The GMRES residual bound and the static screening equation

Let A = VΛV⁻¹ be an invertible n × n matrix, with Λ the diagonal matrix of its eigenvalues λᵢ. After k steps the GMRES residual obeys

‖rₖ‖/‖r₀‖ ≤ cond(V) minₚ maxᵢ |p(λᵢ)|,   (1)

where p runs over the polynomials of degree at most k with p(0) = 1. The static screening operator of the random-phase approximation (RPA), A = 1 − χ₀v, has its eigenvalues in an interval [1, ε_max], and for it

‖rₖ‖/‖r₀‖ ≤ 2 cond(V) ρᵏ,   ρ = (√ε_max − 1)/(√ε_max + 1).   (2)

At the norms. Vectors carry the Euclidean norm ‖x‖ = √(x†x), with † the conjugate transpose. The norm of a matrix B is its largest singular value, so ‖Bx‖ ≤ ‖B‖ ‖x‖. The condition number cond(V) = ‖V‖ ‖V⁻¹‖ is the ratio of the largest to the smallest singular value of V. Arithmetic is taken to be free of rounding, and the iteration is not restarted. Physical formulas are in Hartree atomic units.

At "p(0) = 1". To solve Ax = b, GMRES starts from a guess x₀ with residual r₀ = b − Ax₀ ≠ 0. Its iterate xₖ minimises ‖b − Ax‖ over all x for which x − x₀ lies in the span of r₀, Ar₀, …, Aᵏ⁻¹r₀. Such an x equals x₀ + g(A)r₀ with a polynomial g of degree at most k − 1, and its residual is

b − Ax = r₀ − A g(A)r₀ = p(A)r₀,   p(λ) = 1 − λg(λ).

Hence p(0) = 1. Conversely, if p has degree at most k and p(0) = 1, then 1 − p is divisible by λ and defines such a g. Minimising over x is therefore the same as minimising over p:

‖rₖ‖ = minₚ ‖p(A)r₀‖.   (3)

Any admissible trial polynomial thus gives an upper bound, which GMRES meets without being supplied with the eigenvalues.

At "cond(V)". In a power of VΛV⁻¹ the inner factors V⁻¹V cancel, so p(A) = V p(Λ)V⁻¹. The matrix p(Λ) is diagonal, and its norm is the largest of the numbers |p(λᵢ)|. Therefore

‖p(A)r₀‖ ≤ ‖V‖ · maxᵢ |p(λᵢ)| · ‖V⁻¹‖ · ‖r₀‖.

Taking the minimum over p and using (3) proves (1). The argument holds for any matrix of eigenvectors, so the one with the smallest condition number may be used.

At "1 − χ₀v". Take a periodic cell with a fixed number of electrons. Expand densities and potential energies in a finite set of orthonormal plane waves with 0 < q_min ≤ |q| ≤ q_max. The component q = 0 is omitted, since the induced density integrates to zero and a constant potential induces no density. The Coulomb kernel v is then diagonal, with positive entries 4π/q².

In the RPA the electrons respond, through the independent-particle response χ₀, to the sum of the external potential w_ext and the Hartree potential of the induced density δn. Thus δn = χ₀(w_ext + v δn), or

(1 − χ₀v) δn = χ₀w_ext.   (4)

This is the screening equation, with x = δn and b = χ₀w_ext.

At the sign of χ₀. Let the spin orbitals α have energies e_α and occupations f_α = f(e_α − μ), where μ is the chemical potential and f is differentiable and non-increasing. For a static potential w with matrix elements w_αβ, first-order perturbation theory gives

w†χ₀w = Σ(α≠β) [(f_α − f_β)/(e_α − e_β)] |w_αβ|² + Σ(α) f′_α (w_αα − δμ) w_αα*.

Here * is the complex conjugate, and the quotient means f′_α when the two energies coincide. The shift δμ conserves the electron number: Σ(α) f′_α (w_αα − δμ) = 0. Subtracting δμ* times this vanishing sum turns the last term into Σ(α) f′_α |w_αα − δμ|².

Because f does not increase, every quotient and every f′_α is negative or zero. Hence w†χ₀w is real and not positive for every complex w. A matrix with a real quadratic form is Hermitian, so χ₀ is Hermitian and negative semidefinite. Both properties carry over to the zero-temperature limit where that limit exists.

At "[1, ε_max]". Since (χ₀v)† = vχ₀, the operator A is Hermitian if and only if χ₀ and v commute. To treat the general case, let S be the positive square root of v, diagonal with entries √(4π)/|q|, and form

H = SAS⁻¹ = 1 − Sχ₀S.

H is Hermitian, and for any vector y

y†Hy = y†y − (Sy)†χ₀(Sy) ≥ y†y.

So H = UΛU† with U unitary and all eigenvalues at least 1. Call the largest one ε_max. Then A = S⁻¹HS = VΛV⁻¹ with V = S⁻¹U, which shows that A is diagonalisable and invertible, as (1) requires.

The squared singular values of this V are the eigenvalues of V†V = U†v⁻¹U, namely the numbers q²/4π. Consequently

cond(V) = √(v_max/v_min) = q_max/q_min,   (5)

where v_max and v_min are the extreme entries of v. If χ₀ is itself diagonal in plane waves, so is A, and V = 1 with cond(V) = 1 is an admissible choice.

At "ρ" and the factor 2. If ε_max = 1, then A = 1 and one step solves (4). Let ε_max > 1. The linear map

t(λ) = (ε_max + 1 − 2λ)/(ε_max − 1)

takes [1, ε_max] onto [−1, 1]. The Chebyshev polynomial Tₖ, defined by Tₖ(cos θ) = cos kθ, has modulus at most 1 there. The trial polynomial

Pₖ(λ) = Tₖ(t(λ))/Tₖ(t(0))

has Pₖ(0) = 1 and modulus at most 1/Tₖ(t(0)) at every eigenvalue.

To evaluate the denominator, put z = exp(iθ) in the definition of Tₖ:

Tₖ((z + z⁻¹)/2) = (zᵏ + z⁻ᵏ)/2.

Both sides are rational in z and agree on the unit circle, so they agree for all z ≠ 0. With s = √ε_max and ρ = (s − 1)/(s + 1),

(ρ + ρ⁻¹)/2 = [(s − 1)² + (s + 1)²]/[2(s² − 1)] = (s² + 1)/(s² − 1) = t(0).

Thus Tₖ(t(0)) = (ρᵏ + ρ⁻ᵏ)/2, and (1) yields

‖rₖ‖/‖r₀‖ ≤ cond(V) · 2ρᵏ/(1 + ρ²ᵏ).   (6)

Replacing the denominator by 1 proves (2).

At the choice of Pₖ. On [1, ε_max], Pₖ reaches its largest modulus with alternating signs at k + 1 points. Suppose an admissible p had a smaller maximum modulus on this interval. Its coefficients may be taken real, since dropping their imaginary parts cannot raise the modulus on the real axis. Then Pₖ − p would change sign k times in the interval and would also vanish at λ = 0. A polynomial of degree at most k with k + 1 zeros vanishes identically, which contradicts the supposition. So no admissible polynomial has a smaller maximum on the whole interval.

At the need for the prefactor. Take v = diag(7, 1) and let χ₀ have the rows (−1, 1) and (1, −1), which makes it negative semidefinite. Then A has the rows (8, −1) and (−7, 2) and the eigenvalues 1 and 9, so ρ = 1/2. For r₀ = (1, 2), the vector Ar₀ = (6, −3) is orthogonal to r₀. Subtracting a multiple of it cannot shorten r₀, and ‖r₁‖ = ‖r₀‖. Without cond(V) = √7, inequality (6) would demand a reduction to 4/5. The prefactor therefore cannot be dropped from (6).

It disappears when the norm is changed. Let GMRES minimise ‖Sr‖, whose square r†vr is twice the Hartree energy of the density r. Since S p(A)r₀ = p(H)Sr₀ and H has a unitary eigenvector matrix, (2) and (6) then hold for ‖Srₖ‖/‖Sr₀‖ with cond(V) replaced by 1.

At the number of steps. The series of the logarithm gives

ln(1/ρ) = ln[(1 + 1/s)/(1 − 1/s)] = 2[1/s + 1/(3s³) + …] ≥ 2/s.

The right side of (2) is thus at most 2 cond(V) exp(−2k/s). For a tolerance τ between 0 and 1, the condition ‖rₖ‖/‖r₀‖ ≤ τ is met after at most

K = ⌈½ √ε_max ln(2 cond(V)/τ)⌉   (7)

steps, where ⌈ ⌉ rounds up.

At "maxᵢ". Inequality (1) asks for smallness at the eigenvalues, whereas Pₖ is small on the whole interval. Number the distinct eigenvalues downwards, λ₁ > λ₂ > …, and choose j such that λⱼ₊₁ exists and exceeds 1. As trial polynomial take

(1 − λ/λ₁) ⋯ (1 − λ/λⱼ)

times the Chebyshev trial polynomial of degree k − j built for [1, λⱼ₊₁]. The product vanishes at the j largest eigenvalues. At each remaining eigenvalue the j linear factors lie between 0 and 1 and cannot enlarge the modulus. The steps that led to (7) now give a second sufficient count,

Kⱼ = j + ⌈½ √λⱼ₊₁ ln(2 cond(V)/τ)⌉.   (8)

At the thickness of a metal slab. Model the slab as a length L of a uniform electron gas at zero temperature, continued periodically and without surfaces. Let the perturbation vary along the thickness and be constant in the plane. The wave numbers are ±2πm/L with m = 1, …, N, so q_min = 2π/L. A fixed shortest wavelength d sets N = L/d, and (5) gives cond(V) = N.

For χ₀ take the Lindhard function of the infinite gas with Fermi wave number k_F, both spins included:

χ₀(q) = −(k_F/π²) F(u),   u = |q|/(2k_F),

F(u) = 1/2 + [(1 − u²)/(4u)] ln|(1 + u)/(1 − u)|.

Expanding the logarithm gives F = 1 − Σ u²ⁱ/(4i² − 1) for u < 1 and F = Σ u⁻²ⁱ/(4i² − 1) for u > 1, with sums over i = 1, 2, …. Both forms tend to 1/2 at u = 1. Hence F is positive and falls steadily from F(0) = 1.

This χ₀ is diagonal, so V = 1 is admissible. With the Thomas–Fermi wave number k_TF = √(4k_F/π) and M = k_TF L/(2π), the distinct eigenvalues 1 − 4πχ₀(q)/q² are

λₘ = 1 + (M/m)² F(πm/(k_F L)).   (9)

They decrease with m, so ε_max = λ₁, and √ε_max/M tends to 1 as L grows. The count (7) therefore grows as L with V = 1, and as L ln L with cond(V) = N.

For (8) with V = 1, write ℓ = ln(2/τ). From F ≤ 1 follows √λⱼ₊₁ ≤ 1 + M/(j + 1). Choose j as the integer part of √(Mℓ/2), and let N exceed it. Then j and Mℓ/[2(j + 1)] are each at most √(Mℓ/2), and rounding up adds less than 1, so

Kⱼ < √(2Mℓ) + ℓ/2 + 1.   (10)

In this model the number of GMRES steps grows no faster than √L.

At the numbers. Let the slab be a model wiring metal in which each electron occupies a sphere of assumed radius r_s = 3 bohr, and take an assumed shortest wavelength d = 0.02 nm. All values below belong to this model. They rest on k_F = (9π/4)^(1/3)/r_s = 12.1 nm⁻¹ and k_TF = 17.1 nm⁻¹. For τ = 10⁻⁶, which gives ℓ = 14.5, equations (7) to (9) yield:

L (nm) | N | ε_max | ρ | K, cond(V) = N | K, V = 1 | j | Kⱼ, V = 1
5 | 250 | 185 | 0.8630 | 137 | 99 | 9 | 21
20 | 1000 | 2950 | 0.9638 | 582 | 394 | 19 | 40
80 | 4000 | 4.72 × 10⁴ | 0.9908 | 2476 | 1576 | 39 | 79

From the first row to the last, the thickness grows by a factor of 16 and ε_max by a factor of 255. With V = 1, the count K grows by a factor of 15.9 and the count Kⱼ by a factor of 3.76. In the thickest slab the prefactor cond(V) = 4000 raises K by a factor of 1.57, because it enters (7) through the logarithm. For that slab, with V = 1, the interval [1, ε_max] guarantees the tolerance within 1576 steps, and the individual eigenvalues (9) guarantee it within 79 steps.

The step from the interval count (7) to the count (8), which treats the j largest eigenvalues individually, changes how the guaranteed number of steps grows with the thickness. The plot shows both counts against L on logarithmic axes, for r_s = 3 bohr, d = 0.02 nm and τ = 10⁻⁶. The count K rises almost in proportion to L with V = 1 and slightly faster with cond(V) = N, whereas Kⱼ with V = 1 stays below the bound (10), which grows only as √L for thick slabs.

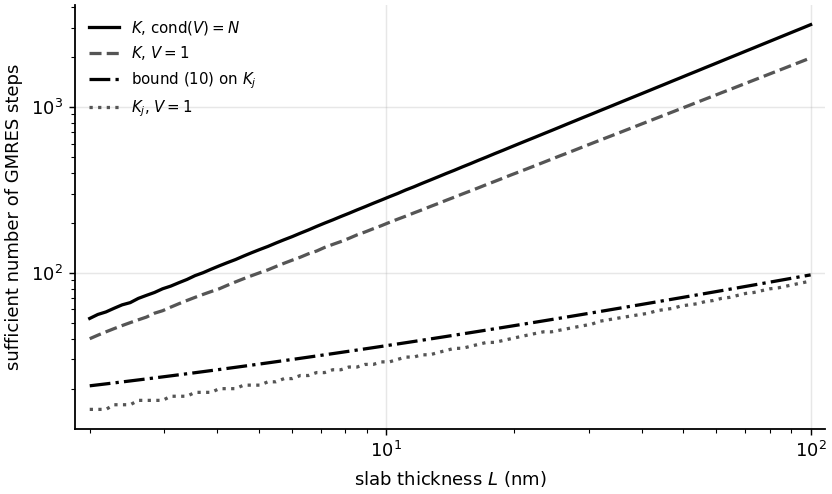

